Dear colleague,

The circular states of a one-electron ion are those with $l=|m|=n-1$. Their size, their localisation and their radiative lifetime follow in closed form from two elementary integrals. I derive all three for you here for a general nuclear charge, and then put in the numbers for C$^{5+}$ at $n=8$.

\paragraph{Premises and conventions.}
I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in units of the Bohr radius $a_0$, energies in units of the hartree $E_h$, and times in units of $\hbar/E_h$. The speed of light is $1/\alpha$, where $\alpha$ is the fine-structure constant. The polar angle $\theta$ is measured from the quantisation axis $z$, and $\phi$ is the azimuth about it. The results hold under four premises.

First, a single electron moves nonrelativistically about a point nucleus of charge $Z$, which is held fixed at the origin. There are no other electrons, so $Z$ is also the core charge that the electron sees at every distance, and the Hamiltonian is
\begin{equation}
H=-\frac12\nabla^2-\frac{Z}{r}.
\label{eq:H}
\end{equation}
This premise requires the electron's speed to be small compared with that of light. The spin enters neither $H$ nor the coupling to light used below, so I leave it out of the notation.

Second, there are no applied fields, and the radiation field is that of free space in its vacuum state. The ion therefore emits spontaneously, with no absorption and no stimulated emission.

Third, the emission is treated by the golden rule in the electric dipole approximation. This requires the wave number of the photon times the size of the state to be small compared with one.

Fourth, the populations of the levels obey rate equations with the golden-rule rates, which are taken to be small compared with the transition frequencies.

From the standard solution of the Coulomb problem I take the spectrum of $H$. It has a continuum at positive energies and bound states $|nlm\rangle$ with
\begin{equation}
E_n=-\frac{Z^2}{2n^2},\qquad n=1,2,\dots,\qquad |m|\le l\le n-1,
\label{eq:spectrum}
\end{equation}
whose wave functions depend on the azimuth through $e^{im\phi}$. I work with $m=+(n-1)$. The reflection $y\to-y$ leaves $H$ unchanged and turns this state into the one with $m=-(n-1)$, so you may carry every length and every rate over to that state, with the sense of rotation reversed.

\paragraph{The two integrals.}
For a whole number $p\ge0$ and for $b>0$, integrating by parts $p$ times gives
\begin{equation}
\int_0^\infty r^p e^{-br}\,dr=\frac{p!}{b^{p+1}}.
\label{eq:radint}
\end{equation}
The angular integrals will be of the form
\begin{equation}
I_l=\int_0^\pi\sin^{2l+1}\theta\,d\theta .
\label{eq:Idef}
\end{equation}
For $l\ge1$, write the integrand as $\sin^{2l}\theta$ times $\sin\theta$ and integrate by parts. The boundary term vanishes, and what remains is $2l$ times the integral of $\sin^{2l-1}\theta\cos^2\theta$. With $\cos^2\theta=1-\sin^2\theta$ this reads $I_l=2l\,(I_{l-1}-I_l)$. Since $I_0=2$, we have
\begin{equation}
\frac{I_l}{I_{l-1}}=\frac{2l}{2l+1},\qquad I_l=\frac{2^{2l+1}(l!)^2}{(2l+1)!}.
\label{eq:Irec}
\end{equation}

\paragraph{The wave function.}
Consider the polynomial
\begin{equation}
P=(x+iy)^l=r^l\sin^l\theta\,e^{il\phi}.
\end{equation}
Its second derivatives with respect to $x$ and $y$ differ by the factor $i^2=-1$, and it does not depend on $z$, so $\nabla^2P=0$. A homogeneous polynomial of degree $l$ that obeys Laplace's equation is $r^l$ times a spherical harmonic of degree $l$. The factor $e^{il\phi}$ shows that this harmonic has $m=l$.

Multiply $P$ by a function $g(r)$. The product rule, together with $\partial P/\partial r=lP/r$, gives
\begin{equation}
\nabla^2(Pg)=2g'\,\frac{\partial P}{\partial r}+P\left(g''+\frac{2}{r}g'\right)
=P\left[g''+\frac{2(l+1)}{r}\,g'\right].
\end{equation}
For $g=e^{-\kappa r}$ the Hamiltonian \eqref{eq:H} therefore acts as
\begin{equation}
H\,Pe^{-\kappa r}=\left[-\frac{\kappa^2}{2}+\frac{(l+1)\kappa-Z}{r}\right]Pe^{-\kappa r}.
\end{equation}
The term in $1/r$ vanishes if $\kappa=Z/(l+1)$. The function is then an eigenfunction with energy $-Z^2/[2(l+1)^2]$, and comparison with \eqref{eq:spectrum} identifies $n=l+1$. This is the circular state. I write it as a product of a radial and an angular factor,
\begin{equation}
\psi_n=R_n(r)\,Y_{n-1}(\theta,\phi),\qquad
R_n=N_n\,r^{n-1}e^{-\kappa_nr},\qquad
Y_l=c_l\sin^l\theta\,e^{il\phi},
\label{eq:psi}
\end{equation}
with $\kappa_n=Z/n$. Each factor is normalised separately. The condition $\int_0^\infty R_n^2r^2dr=1$ is an integral of type \eqref{eq:radint} with $p=2n$ and $b=2\kappa_n$, and the condition $\int|Y_l|^2d\Omega=1$ is one of type \eqref{eq:Idef}. They give
\begin{equation}
N_n^2=\frac{(2\kappa_n)^{2n+1}}{(2n)!},\qquad c_l^2=\frac{1}{2\pi I_l}.
\label{eq:norm}
\end{equation}
I choose $N_n$ and $c_l$ positive. Another choice of phase would multiply the dipole matrix element below by a phase factor and leave its modulus unchanged.

\paragraph{Size.}
The probability of finding the electron between $r$ and $r+dr$ is $w(r)\,dr$, with
\begin{equation}
w(r)=r^2R_n^2=\frac{(2\kappa_n)^{2n+1}}{(2n)!}\,r^{2n}e^{-2\kappa_nr}.
\label{eq:w}
\end{equation}
Its logarithmic derivative, $2n/r-2\kappa_n$, decreases steadily with $r$ and passes through zero once. The distribution therefore has a single maximum, at
\begin{equation}
r_n=\frac{n}{\kappa_n}=\frac{n^2}{Z}.
\label{eq:rn}
\end{equation}
The moments follow from \eqref{eq:radint} with the power $2n+p$ in place of $p$. For every integer $p\ge-2n$,
\begin{equation}
\langle r^p\rangle=\frac{(2\kappa_n)^{2n+1}}{(2n)!}\,\frac{(2n+p)!}{(2\kappa_n)^{2n+p+1}}
=\left(\frac{n}{2Z}\right)^{p}\frac{(2n+p)!}{(2n)!}.
\label{eq:moments}
\end{equation}
The ratio of factorials is $2n+1$ for $p=1$, it is $(2n+1)(2n+2)$ for $p=2$, and it is $1/(2n)$ for $p=-1$. Hence
\begin{equation}
\langle r\rangle=\frac{n\,(n+\frac12)}{Z},\qquad
\langle r^2\rangle=\frac{n^2(n+\frac12)(n+1)}{Z^2},\qquad
\left\langle\frac1r\right\rangle=\frac{Z}{n^2}.
\label{eq:size}
\end{equation}
The first of these is the size of the state. It exceeds the most probable radius by the factor $1+1/(2n)$. The last gives you the speed that enters the first premise: the mean kinetic energy is $E_n+Z\langle1/r\rangle=Z^2/(2n^2)$, so the root-mean-square speed is $Z/n$, and its ratio to the speed of light is
\begin{equation}
\frac{v_{\rm rms}}{c}=\frac{Z\alpha}{n}.
\label{eq:speed}
\end{equation}

\paragraph{Localisation.}
I define the radial width $\Delta r$ as the standard deviation of $r$. The quantities $\langle r^2\rangle$ and $\langle r\rangle^2$ share the factor $n^2(n+\frac12)/Z^2$, so
\begin{equation}
(\Delta r)^2=\frac{n^2(n+\frac12)}{Z^2}\left[(n+1)-\left(n+\tfrac12\right)\right]
=\frac{n^2(2n+1)}{4Z^2}.
\label{eq:var}
\end{equation}
Taking the square root and dividing by $\langle r\rangle=n(2n+1)/(2Z)$ gives
\begin{equation}
\frac{\Delta r}{\langle r\rangle}=\frac{1}{\sqrt{2n+1}}.
\label{eq:relwidth}
\end{equation}
The charge has cancelled. Raising $Z$ shrinks the state without changing its shape, and raising $n$ sharpens it relative to its size.

You should distinguish this relative sharpening from the absolute width, which grows as $n^{3/2}/(\sqrt2\,Z)$ at large $n$. By \eqref{eq:size}, the mean radii of the circular states $n$ and $n-1$ differ by $(2n-\frac12)/Z$. The ratio of this step to $\Delta r$ behaves as $(8/n)^{1/2}$, so at large $n$ neighbouring circular states are displaced by a small fraction of their width.

The angular distribution is proportional to $\sin^{2l}\theta$, which for $l\ge1$ peaks in the plane $\theta=\pi/2$. An extra factor $\sin^2\theta$ in the normalisation integral turns $I_l$ into $I_{l+1}$. With $l=n-1$, the recurrence \eqref{eq:Irec} gives
\begin{equation}
\langle\sin^2\theta\rangle=\frac{I_n}{I_{n-1}}=\frac{2n}{2n+1},\qquad
\langle\cos^2\theta\rangle=\frac{1}{2n+1}.
\label{eq:angle}
\end{equation}
The root-mean-square value of $\cos\theta$ thus equals the relative radial width \eqref{eq:relwidth}. The height above the plane is $z=r\cos\theta$, and its mean is zero because the density is symmetric about the plane. Since the density is a product of a radial and an angular factor, the mean of $z^2$ factorises too:
\begin{equation}
(\Delta z)^2=\langle r^2\rangle\langle\cos^2\theta\rangle=\frac{n^2(n+1)}{2Z^2},\qquad
\left(\frac{\Delta z}{\Delta r}\right)^2=\frac{2n+2}{2n+1}.
\label{eq:dz}
\end{equation}

To see the shape at large $n$, put $r=r_n(1+s)$ and $\theta=\pi/2+\chi$. The probability per unit $s$ and unit $\chi$ is proportional to $w(r)\sin^{2n-1}\theta$, where one power of the sine comes from the element of solid angle. Because $2\kappa_nr_n=2n$, its logarithm, measured from the maximum, is
\begin{equation}
2n\left[\ln(1+s)-s\right]+(2n-1)\ln\cos\chi=-n\,(s^2+\chi^2)+O(n^{-1/2}).
\label{eq:gauss}
\end{equation}
The right-hand side comes from expanding the logarithms with $s$ and $\chi$ of order $n^{-1/2}$. The electron therefore occupies a ring of radius $r_n$ whose cross-section becomes a round Gaussian, of standard deviation $r_n/\sqrt{2n}$ in each direction. The density $|\psi_n|^2$ does not depend on $\phi$, so the electron is localised across the ring and spread uniformly along it.

\paragraph{The decay channel.}
From here on I take $n\ge2$, so that a lower level exists. Let $|f\rangle$ be a final state with quantum numbers $n',l',m'$, let $\omega=E_n-E_{n'}>0$ be the photon frequency, and let $\mathbf d=\langle f|\mathbf r|\psi_n\rangle$. Under the second and third premises, the golden rule gives the rate of emission into the solid angle $d\Omega$ about the unit vector $\hat{\mathbf k}$ as
\begin{equation}
\frac{dA}{d\Omega}=\frac{\alpha^3\omega^3}{2\pi}\sum_{\mathbf e}|\mathbf e^*\cdot\mathbf d|^2
=\frac{\alpha^3\omega^3}{2\pi}\left(|\mathbf d|^2-|\hat{\mathbf k}\cdot\mathbf d|^2\right).
\label{eq:golden}
\end{equation}
The sum runs over two orthonormal polarisation vectors $\mathbf e$ perpendicular to $\hat{\mathbf k}$, and the second form holds because these two vectors and $\hat{\mathbf k}$ make up a complete basis. The average of $|\hat{\mathbf k}\cdot\mathbf d|^2$ over directions is $|\mathbf d|^2/3$. The bracket therefore integrates to $(8\pi/3)|\mathbf d|^2$, and the total rate into $|f\rangle$ is
\begin{equation}
A=\frac43\,\alpha^3\omega^3|\mathbf d|^2 .
\label{eq:A}
\end{equation}

To find which final states contribute, use the three combinations
\begin{equation}
x\pm iy=r\sin\theta\,e^{\pm i\phi},\qquad z=r\cos\theta .
\end{equation}
Each depends on the azimuth through $e^{i\sigma\phi}$, with $\sigma=\pm1$ or $0$. Its matrix element contains the integral of $e^{i(m+\sigma-m')\phi}$ over a full turn, which vanishes unless $m'=m+\sigma$. Since $m=n-1$, a nonzero matrix element requires $m'\ge n-2$.

Emission also requires a final energy below $E_n$. That excludes the continuum and the higher shells. It excludes the other states of the same shell as well, because for them $\omega=0$ and the rate \eqref{eq:A} vanishes. Hence $n'\le n-1$. Joining these two conditions with the inequalities in \eqref{eq:spectrum} gives
\begin{equation}
n-2\le m'\le l'\le n'-1\le n-2 .
\end{equation}
The two ends of this chain are equal, so each link is an equality:
\begin{equation}
n'=n-1,\qquad l'=m'=n-2 .
\label{eq:channel}
\end{equation}
These are the quantum numbers of $\psi_{n-1}$. We have proved that the only electric dipole decay of a circular state is to the circular state of the next lower shell. The total decay rate is therefore the rate of this one transition, whose frequency is
\begin{equation}
\omega_n=\frac{Z^2}{2}\left[\frac{1}{(n-1)^2}-\frac{1}{n^2}\right]=\frac{Z^2(2n-1)}{2n^2(n-1)^2}.
\label{eq:omega}
\end{equation}
The photon's wave number is $k=\alpha\omega_n$. With \eqref{eq:size}, the quantity that the third premise takes to be small is
\begin{equation}
k\langle r\rangle=Z\alpha\,\frac{4n^2-1}{4n(n-1)^2}.
\label{eq:kr}
\end{equation}

\paragraph{The dipole matrix element.}
The transition lowers $m$ by one, so the matrix elements of $x+iy$ and of $z$ vanish. Call the remaining one $D=\langle\psi_{n-1}|x-iy|\psi_n\rangle$. Writing $x$ and $y$ as the half sum of $x+iy$ and $x-iy$ and as their difference divided by $2i$, we find
\begin{equation}
\mathbf d=\frac D2\,(1,\,i,\,0),\qquad|\mathbf d|^2=\frac{|D|^2}{2}.
\label{eq:dvec}
\end{equation}
By \eqref{eq:psi}, $D$ is the product of an angular integral $G$ and a radial integral $J$.

In the angular integral the azimuthal factors cancel and leave $2\pi$. The powers of $\sin\theta$ are $l-1$ from the final state, one from the operator, $l$ from the initial state and one from the solid angle, which makes $2l+1$ in all. Using \eqref{eq:norm} and then \eqref{eq:Irec} with $l=n-1$,
\begin{equation}
G=\int Y_{l-1}^*\sin\theta\,e^{-i\phi}\,Y_l\,d\Omega
=2\pi c_{l-1}c_lI_l=\sqrt{\frac{I_l}{I_{l-1}}}=\sqrt{\frac{2(n-1)}{2n-1}}.
\label{eq:G}
\end{equation}

In the radial integral the powers of $r$ are $n-2$ from the final state, one from the operator, $n-1$ from the initial state and two from the volume element, which makes $2n$. By \eqref{eq:radint},
\begin{equation}
J=\int_0^\infty R_{n-1}R_n\,r^3\,dr=\frac{N_{n-1}N_n\,(2n)!}{(\kappa_n+\kappa_{n-1})^{2n+1}}.
\end{equation}
Square this and insert the normalisation constants. The factorials reduce to $(2n)!/(2n-2)!=2n(2n-1)$, so that
\begin{equation}
J^2=2n(2n-1)\,\frac{(2\kappa_n)^{2n+1}(2\kappa_{n-1})^{2n-1}}{(\kappa_n+\kappa_{n-1})^{4n+2}}
=\frac{2n(2n-1)}{(2\kappa_{n-1})^2}\;q_n^{\,2n+1}.
\end{equation}
In the second step I multiplied and divided by $(2\kappa_{n-1})^2$ and collected the equal powers into
\begin{equation}
q_n=\frac{4\kappa_n\kappa_{n-1}}{(\kappa_n+\kappa_{n-1})^2}
=\frac{4n(n-1)}{(2n-1)^2}=1-\frac{1}{(2n-1)^2}.
\label{eq:q}
\end{equation}
With $\kappa_{n-1}=Z/(n-1)$, the squared radial integral and the squared dipole $|\mathbf d|^2=G^2J^2/2$ become
\begin{equation}
J^2=\frac{n(2n-1)(n-1)^2}{2Z^2}\,q_n^{\,2n+1},\qquad
|\mathbf d|^2=\frac{n(n-1)^3}{2Z^2}\,q_n^{\,2n+1}.
\label{eq:d2}
\end{equation}

\paragraph{The rate and the lifetime.}
Insert the frequency \eqref{eq:omega} and the squared dipole \eqref{eq:d2} into \eqref{eq:A}:
\begin{equation}
A_n=\frac43\,\alpha^3\,\frac{Z^6(2n-1)^3}{8n^6(n-1)^6}\,\frac{n(n-1)^3}{2Z^2}\,q_n^{\,2n+1}
=\frac{\alpha^3Z^4(2n-1)^3}{12\,n^5(n-1)^3}\,q_n^{\,2n+1}.
\end{equation}
One factor of $q_n$ can be absorbed by means of $(2n-1)^2q_n=4n(n-1)$. This leaves the rate for every $n\ge2$ in the form
\begin{equation}
A_n=\frac{2\alpha^3Z^4}{3n^5}\,f_n,\qquad
f_n=\frac{n\,(n-\frac12)}{(n-1)^2}\left[1-\frac{1}{(2n-1)^2}\right]^{2n}.
\label{eq:rate}
\end{equation}
For $n=2$ it reduces to $A_2=(2/3)^8\alpha^3Z^4$, the rate of the transition from $2p$ to $1s$.

The factor $f_n$ can be bounded on both sides. The square bracket is less than one, which gives an upper bound. Bernoulli's inequality gives $q_n^{2n}\ge1-2n/(2n-1)^2$, and multiplying this by the prefactor in $f_n$ gives a lower bound. Together they read
\begin{equation}
1+\frac{n(4n-7)+2}{2(2n-1)(n-1)^2}\le f_n<\frac{n\,(n-\frac12)}{(n-1)^2}.
\label{eq:bounds}
\end{equation}
The fraction on the left is positive for $n\ge2$, so $f_n>1$. Both bounds tend to one as $n$ grows, and so does $f_n$. At large $n$, therefore,
\begin{equation}
A_n\simeq\frac{2\alpha^3Z^4}{3n^5}.
\label{eq:asym}
\end{equation}

To see how this limit is approached, expand the three terms of
\begin{equation}
\ln f_n=\ln\left(1-\frac{1}{2n}\right)-2\ln\left(1-\frac1n\right)+2n\ln q_n
\end{equation}
in powers of $1/n$. Through second order, the first two together give $3/(2n)+7/(8n^2)$, and the third gives $-1/(2n)-1/(2n^2)$. Their sum is $1/n+3/(8n^2)$. Taking the exponential adds $1/(2n^2)$ from the square of the leading term, so
\begin{equation}
f_n=1+\frac1n+\frac{7}{8n^2}+O(n^{-3}).
\label{eq:series}
\end{equation}

By the fourth premise, the population of a circular state that is not being fed decays as $e^{-A_nt}$, and its lifetime is $\tau_n=1/A_n$. Restoring the unit of time, I obtain
\begin{equation}
\tau_n=\tau_0\,\frac{n^5}{Z^4f_n},\qquad
\tau_0=\frac{3}{2\alpha^3}\,\frac{\hbar}{E_h}=93.4\ \mathrm{ps}.
\label{eq:tau}
\end{equation}
For $Z=1$ and large $n$ the lifetime is thus about 93~ps times $n^5$. Since $f_n>1$, the simple form $\tau_0n^5/Z^4$ lies above $\tau_n$ at every $n\ge2$, by a fraction that approaches $1/n$.

The figure compares the exact factor $f_n$, the ratio of this simple form to the true lifetime, with the bounds \eqref{eq:bounds} and the three terms of the series \eqref{eq:series}; $n$ is drawn as a continuous variable, and none of the curves depends on $Z$. You can see that $f_n$ approaches one slowly, falling from 1.87 at $n=2$ to 1.14 at $n=8$. The series and the lower bound close in on it quickly from below, while the upper bound stays visibly above it.

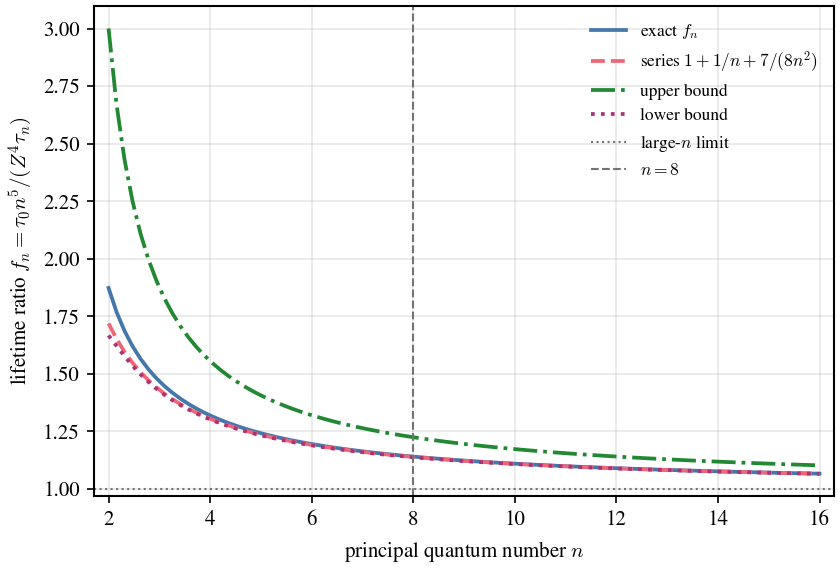

The powers of $n$ and $Z$ can be traced to the two ingredients of the rate. At large $n$, \eqref{eq:omega} gives $\omega_n\simeq Z^2/n^3$. The power of $q_n$ in \eqref{eq:d2} tends to one, again by Bernoulli's inequality, so $|\mathbf d|^2\simeq n^4/(2Z^2)=r_n^2/2$. The cube of the frequency supplies $Z^6/n^9$ and the squared dipole supplies $n^4/Z^2$. The lifetime grows with $n$ because the cube of the frequency falls faster than the squared dipole rises. In the same limit the radiated power is
\begin{equation}
\omega_nA_n\simeq\frac{2\alpha^3Z^6}{3n^8}=\frac23\,\alpha^3\left(\frac{Z}{r_n^2}\right)^2 .
\label{eq:larmor}
\end{equation}
Since $Z/r_n^2$ is the Coulomb acceleration at the radius of the ring, the quantum rate reproduces Larmor's formula for a charge moving on that circle.

\paragraph{The light you would collect.}
Let $\Theta$ be the angle between your line of sight and the $z$ axis. From \eqref{eq:dvec}, $|\hat{\mathbf k}\cdot\mathbf d|^2=\frac12|\mathbf d|^2\sin^2\Theta$. Inserting this in \eqref{eq:golden} and dividing by \eqref{eq:A} gives the distribution of the photons,
\begin{equation}
\frac{1}{A_n}\frac{dA_n}{d\Omega}=\frac{3}{16\pi}\left(1+\cos^2\Theta\right).
\label{eq:pattern}
\end{equation}
It is the same for every $n$ and $Z$, and it is twice as large along the axis as in the plane of the ring. The polarisation vector is proportional to the part of $\mathbf d$ perpendicular to the line of sight. Along the axis you therefore see circular polarisation, and in the plane of the ring you see linear polarisation lying in that plane.

The final state is itself circular, so the argument that led to \eqref{eq:channel} applies to it in turn. An ion prepared in $\psi_n$ descends through $\psi_{n-1},\psi_{n-2},\dots$ to the ground state without branching. The populations $p_j$ of these states obey
\begin{equation}
\frac{dp_n}{dt}=-A_np_n,\qquad
\frac{dp_j}{dt}=A_{j+1}p_{j+1}-A_jp_j\quad(2\le j<n),
\end{equation}
with $p_n=1$ and the other populations zero at $t=0$. Integrate these equations over all time. Every excited population vanishes at late times, so the first equation gives $A_n\int p_n\,dt=1$, and the others pass this value down the chain: $A_j\int p_j\,dt=1$. Each of the $n-1$ lines therefore receives one photon per ion, and the mean time spent in the state $j$ is $\tau_j$. The mean time needed to reach the ground state is
\begin{equation}
T_n=\sum_{j=2}^{n}\tau_j=\frac{\tau_0}{Z^4}\sum_{j=2}^{n}\frac{j^5}{f_j}.
\label{eq:cascade}
\end{equation}

\paragraph{The numbers for C$^{5+}$ at $n=8$.}
Take $Z=6$ and $n=8$, so that $l=m=7$. All the values that follow are calculated under the four premises, with the nucleus held fixed.

By \eqref{eq:rn} the most probable radius is 0.564~nm, and by \eqref{eq:size} the mean radius is
\begin{equation}
\langle r\rangle=11.3\,a_0=0.600\ \mathrm{nm}.
\end{equation}
The radial width \eqref{eq:var} is $\Delta r=0.145$~nm, which makes $\Delta r/\langle r\rangle=1/\sqrt{17}=0.243$. The width perpendicular to the plane of the ring, from \eqref{eq:dz}, is $\Delta z=0.150$~nm.

The state decays to the one with $n'=7$ and $l'=m'=6$. By \eqref{eq:omega} the photon energy is 2.34~eV, which corresponds to a vacuum wavelength of 529~nm. The dipole matrix element \eqref{eq:d2} has the modulus $|\mathbf d|=5.94\,a_0$. The factor in \eqref{eq:rate} is $f_8=1.1403$, for which the three terms of the series \eqref{eq:series} give 1.1387. The rate and the lifetime are
\begin{equation}
A_8=0.483\ \mathrm{ns}^{-1},\qquad \tau_8=2.07\ \mathrm{ns}.
\end{equation}
The large-$n$ form \eqref{eq:asym} would give you 2.36~ns, which is too long by 14 per cent.

The quantities that the premises take to be small are small here. The speed ratio \eqref{eq:speed} is 0.0055, the dipole parameter \eqref{eq:kr} is 0.0071, and the decay rate expressed as an energy, $\hbar A_8=0.318\ \mu$eV, is less than a millionth of the photon energy. In the last step of the cascade, from $n=2$ to $n=1$, the dipole parameter is 0.082, still below a tenth.

An ion that you prepare in this state emits seven photons on its way down. By \eqref{eq:cascade} it reaches the ground state after a mean time of 3.83~ns, of which it spends 54 per cent in the initial circular state.